# Two short formulas for two-beam interference

A grating sends orders $+1$ and $-1$ towards a lens, at spatial frequencies $\pm q$ in units of $\mathrm{NA}/\lambda$ (numerical aperture over wavelength). In these units the pupil has radius 1. The source is a uniform disc of radius $\sigma=0.5$ whose points radiate independently, and each point shifts both orders together. The orders interfere only for source points that send both through the pupil, so the wanted fraction is an area.

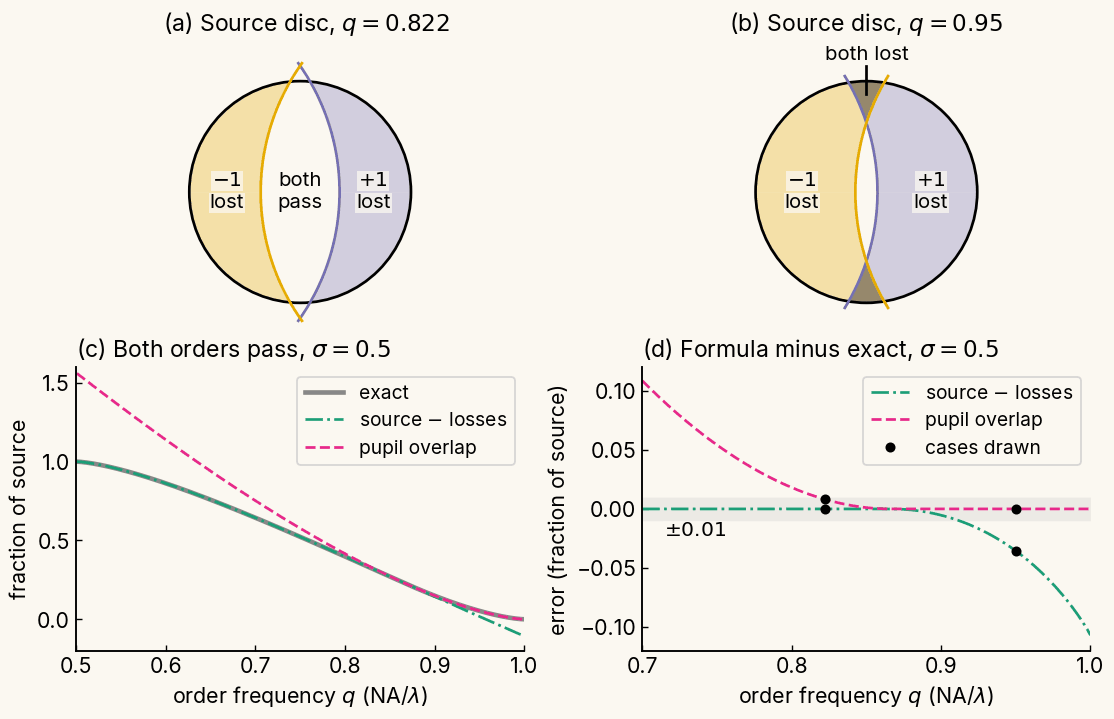

**Subtract the losses.** Start with the whole source and remove the purple and yellow regions. In (a) they are separate, so the white area is exactly what remains. In (b) they overlap, and the dark corners are removed twice. The result is too small by exactly their area: the lower dot at $q=0.95$ in (d) measures it.

**Or ignore the source edge.** Take the full lens between the two pupil arcs. In (b) it lies inside the source, so this is exact. In (a) its tips stick out above and below the source, and the formula counts area that emits no light. Its error is therefore positive.

**Both changes happen together.** The lens tips lie at heights $\pm\sqrt{1-q^2}$. They reach the source edge when

$$q=\sqrt{1-\sigma^2}=0.866.$$

There the dark corners first appear and the protruding tips vanish. Subtracting losses is exact below this value, the pupil overlap above it, up to $q=1$.

**The usable range.** If an error of 0.01 of the source is acceptable, the grey band in (d) gives, for $\sigma=0.5$:

- source − losses: up to $q\approx0.91$
- pupil overlap: from $q\approx0.82$ to 1

Between 0.82 and 0.91 either will do.

**A check at $q=1$.** Each pupil arc now passes through the source centre and bends away as $y^2/2$. Each order thus loses half the source plus about $\sigma^3/3$ in area, or $\sigma/(3\pi)=0.053$ of the source. Subtracting both losses leaves about $-0.106$, an impossible negative fraction, and that is where the teal curve ends in (c).